# Residual line-edge roughness after diffusive smoothing

**The statement annotated here.** A resist edge has position $h(x,t)$ along a line, measured from its mean. Before exposure its autocovariance is $s^2e^{-|x|/q}$. During exposure it obeys $h_t=\nu h_{xx}$ with no new noise. After a time $t$ its variance is

$$w^2(t)=s^2F(a),\qquad F(a)=e^{a}\,\mathrm{erfc}(\sqrt a),\qquad a=\frac{2\nu t}{q^2}.$$

The comments prove this and then run it backwards, for lines of extreme-ultraviolet resist in a hydrogen plasma.

**On "edge" and "variance".** The premises are a single-valued edge, a long line with statistics that do not depend on $x$, and a constant coefficient $\nu$. Uniform recession of the resist drops out, because $h$ is measured from the mean edge. The width $w$ is one standard deviation of one edge. The power spectrum is two-sided in the angular wavenumber $k$:

$$S(k)=\int_{-\infty}^{\infty}C(x)e^{-ikx}dx,\qquad w^2=\int_{-\infty}^{\infty}S(k)\frac{dk}{2\pi}.$$

For the initial autocovariance this gives

$$S(k,0)=\frac{2s^2q}{1+k^2q^2}.$$

**On the factor 2 in $a$.** The equation of motion multiplies each Fourier amplitude by $e^{-\nu k^2t}$. The spectrum is quadratic in the amplitudes, so it is multiplied by $e^{-2\nu k^2t}$. The autocovariance therefore obeys $C_t=2\nu C_{xx}$: it diffuses with twice the coefficient of the edge.

**On where the error function comes from.** The variance is $C(0,t)$. With the heat kernel for diffusivity $2\nu$,

$$w^2(t)=\int_{-\infty}^{\infty}s^2e^{-|x|/q}\,\frac{e^{-x^2/(8\nu t)}}{\sqrt{8\pi\nu t}}\,dx .$$

Put $x=qy$ and use $8\nu t=4aq^2$. The integrand is even, so

$$\frac{w^2}{s^2}=\frac{1}{\sqrt{\pi a}}\int_0^\infty e^{-y-y^2/(4a)}dy .$$

Completing the square gives

$$y+\frac{y^2}{4a}=\left(\frac{y}{2\sqrt a}+\sqrt a\right)^2-a .$$

With $z=y/(2\sqrt a)+\sqrt a$ and $dy=2\sqrt a\,dz$, the integral becomes

$$\frac{w^2}{s^2}=\frac{2e^a}{\sqrt\pi}\int_{\sqrt a}^{\infty}e^{-z^2}dz=e^a\,\mathrm{erfc}(\sqrt a).$$

**On whether a width ratio fixes $a$.** Integrating the damped spectrum with $u=kq$ gives the same function in another form:

$$F(a)=\frac1\pi\int_{-\infty}^{\infty}\frac{e^{-au^2}}{1+u^2}du .$$

Each derivative with respect to $a$ brings down a factor $-u^2$. Hence $F'<0$ and $F''>0$ for $a>0$. Since $F$ falls continuously from 1 to 0, every ratio $w^2/s^2$ between 0 and 1 belongs to one value of $a$. Direct differentiation of the closed form gives the slope needed later:

$$F'(a)=F(a)-\frac{1}{\sqrt{\pi a}} .$$

**On the steep start.** For small $a$,

$$F(a)=1-2\sqrt{a/\pi}+O(a),$$

so the first loss of variance grows as $\sqrt t$. The cause is the cusp of $e^{-|x|/q}$ at $x=0$. At large $k$, $k^2S(k,0)$ tends to the constant $2s^2/q$, and the initial mean-square slope $\int k^2S\,dk/2\pi$ diverges. The variance obeys $d(w^2)/dt=-2\nu\langle h_x^2\rangle$ for $t>0$, so its rate of fall diverges as $t\to0$.

**On what widths cannot tell.** The parameters $\nu$ and $q$ enter $w(t)$ through $\nu/q^2$. Multiplying $q$ by 2 and $\nu$ by 4 leaves every width unchanged. A length must come from another reading. The damping factor equals 1 at $k=0$, so the plateau

$$P=S(0,t)=2s^2q$$

is the same before and after exposure. It supplies the missing length, $q=P/(2s^2)$.

**On the convention for $P$.** A spectrum folded onto positive wavenumbers has twice this plateau. Inserting the folded value into $q=P/(2s^2)$ would double $q$ and, at fixed $a$, quadruple $\nu$.

**The readings.** The following values are made up for this exercise and rounded as data are. Image noise is taken as already removed. Each reading comes from its own set of edges, so the errors are independent. The standard errors include sampling scatter, and the exposure times are taken as free of error.

| Reading | Exposure | Value | Standard error |
|---|---|---|---|
| $w_0$ | 0 s | 1.60 nm | 0.02 nm |
| $w_1$ | 20 s | 1.28 nm | 0.02 nm |
| $w_2$ | 60 s | 1.13 nm | 0.02 nm |
| $P$ | 0 s | 102 nm³ | 6 nm³ |

The task is to find $s$, $q$ and $\nu$, with the errors of $q$ and $\nu$.

**On the order of inference.** The unexposed width gives $s=w_0=$ 1.60 nm directly. The plateau then gives

$$q=\frac{P}{2w_0^2},$$

which is 19.9 nm. Each exposed width is inverted by solving $F(a_j)=w_j^2/w_0^2$ for $a_j$, after which

$$\nu_j=\frac{a_jq^2}{2t_j}=\frac{a_jP^2}{8w_0^4t_j}.$$

| Exposure | $w_j^2/w_0^2$ | $a_j$ | $\nu_j$ |
|---|---|---|---|
| 20 s | 0.640 | 0.206 | 2.05 nm²/s |
| 60 s | 0.499 | 0.597 | 1.97 nm²/s |

**On errors passing through the inverse function.** Write $\epsilon_0,\epsilon_j,\epsilon_P$ for the relative errors of $w_0,w_j,P$. To first order the ratio $w_j^2/w_0^2$ has relative error $2(\epsilon_j-\epsilon_0)$. Division by the slope of $F$ gives

$$\frac{\delta a_j}{a_j}=-2g_j(\epsilon_j-\epsilon_0),\qquad g_j=\frac{F(a_j)}{a_j\,|F'(a_j)|}=\frac{F(a_j)}{a_j\left[1/\sqrt{\pi a_j}-F(a_j)\right]} .$$

The amplification $g$ is 5.15 at the shorter exposure and 3.61 at the longer one. For $a\to0$ it grows as $\sqrt{\pi/a}$: a small loss of width then has to be read as the difference of two nearly equal numbers.

**On the reading that is used twice.** The unexposed width enters through $a_j$ and again through $q$. Its two contributions have to be added before squaring. From $\nu_j\propto a_jP^2w_0^{-4}$,

$$\frac{\delta\nu_j}{\nu_j}=(2g_j-4)\epsilon_0-2g_j\epsilon_j+2\epsilon_P .$$

The separate contributions, for errors of one standard error each, have these magnitudes:

| Exposure | from $w_0$ | from $w_j$ | from $P$ | in quadrature |
|---|---|---|---|---|
| 20 s | 7.88 % | 16.1 % | 11.8 % | 21.4 % |
| 60 s | 4.02 % | 12.8 % | 11.8 % | 17.8 % |

In both rows the exposed width contributes most. For the correlation length, $\delta q/q=\epsilon_P-2\epsilon_0$, which gives a standard error of 1.3 nm.

**On why the unexposed width matters less later.** Put $v=\sqrt a\,u$ in the integral for $F$ and in its derivative. As $a\to\infty$ the denominators $1+v^2/a$ tend to 1, and

$$F\to\frac{1}{\sqrt{\pi a}},\qquad |F'|\to\frac{1}{2\sqrt\pi\,a^{3/2}},\qquad g\to2 .$$

The coefficient $2g-4$ then vanishes. The variance itself shows the reason: in this limit

$$w^2\to\frac{P}{\sqrt{8\pi\nu t}},$$

so the plateau and the exposed width determine $\nu$ without $w_0$.

**On whether the two exposures agree.** Both estimates share $w_0$ and $P$, so their errors are correlated. With $\sigma_0,\sigma_j,\sigma_P$ the relative standard errors, the variances and covariance of $\ln\nu_1$ and $\ln\nu_2$ are

$$V_{jj}=(2g_j-4)^2\sigma_0^2+4g_j^2\sigma_j^2+4\sigma_P^2,$$

$$V_{12}=(2g_1-4)(2g_2-4)\sigma_0^2+4\sigma_P^2 .$$

The plateau cancels from $\ln(\nu_1/\nu_2)$, whose variance is $V_{11}+V_{22}-2V_{12}$. The readings give a difference of 0.036 with a standard error of 0.21. The difference is smaller than its standard error, so these data give no sign that $\nu$ changes between the exposures.

**On averaging correlated estimates.** Take $\ln\nu=\lambda\ln\nu_1+(1-\lambda)\ln\nu_2$. Its variance is

$$\lambda^2V_{11}+2\lambda(1-\lambda)V_{12}+(1-\lambda)^2V_{22}.$$

Setting the derivative with respect to $\lambda$ to zero gives

$$\lambda=\frac{V_{22}-V_{12}}{V_{11}+V_{22}-2V_{12}},\qquad V_{\min}=\frac{V_{11}V_{22}-V_{12}^2}{V_{11}+V_{22}-2V_{12}} .$$

Here $\lambda=$ 0.34, so the longer exposure carries the larger weight. The relative standard error of the combined $\nu$ is 16 %.

**On the linear step.** The error formula replaces the inverse function by its tangent. Solving again with $w_2$ raised by one standard error lowers $\nu_2$ by 12.1 %. Solving with $w_2$ lowered by the same amount raises $\nu_2$ by 13.5 %. The tangent gives 12.8 % both ways.

**The inferred parameters.**

- Initial width: $s=$ 1.60 ± 0.02 nm.
- Correlation length: $q=$ 19.9 ± 1.3 nm.
- Smoothing coefficient: $\nu=$ 2.00 ± 0.33 nm²/s.

Put back into $w=s\sqrt{F(a)}$, these values give widths of 1.283 nm after 20 s and 1.128 nm after 60 s. Both lie within one standard error of the readings.

The variance leaves its initial value along a straight line in $\sqrt t$ and then bends away above it. The bending curve is $s^2F(a)$ and the straight one its small-$a$ form, both with $s=$ 1.60 nm, $q=$ 19.9 nm and $\nu=$ 2.00 nm²/s held fixed. The points are the squares of the three width readings; the two exposed ones lie close to the full curve and well above the straight line.

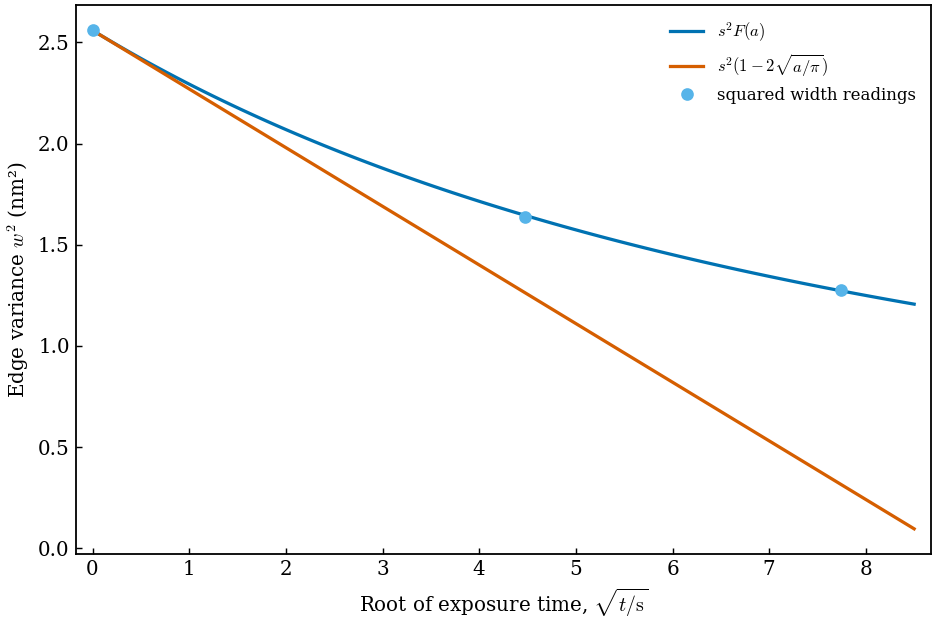

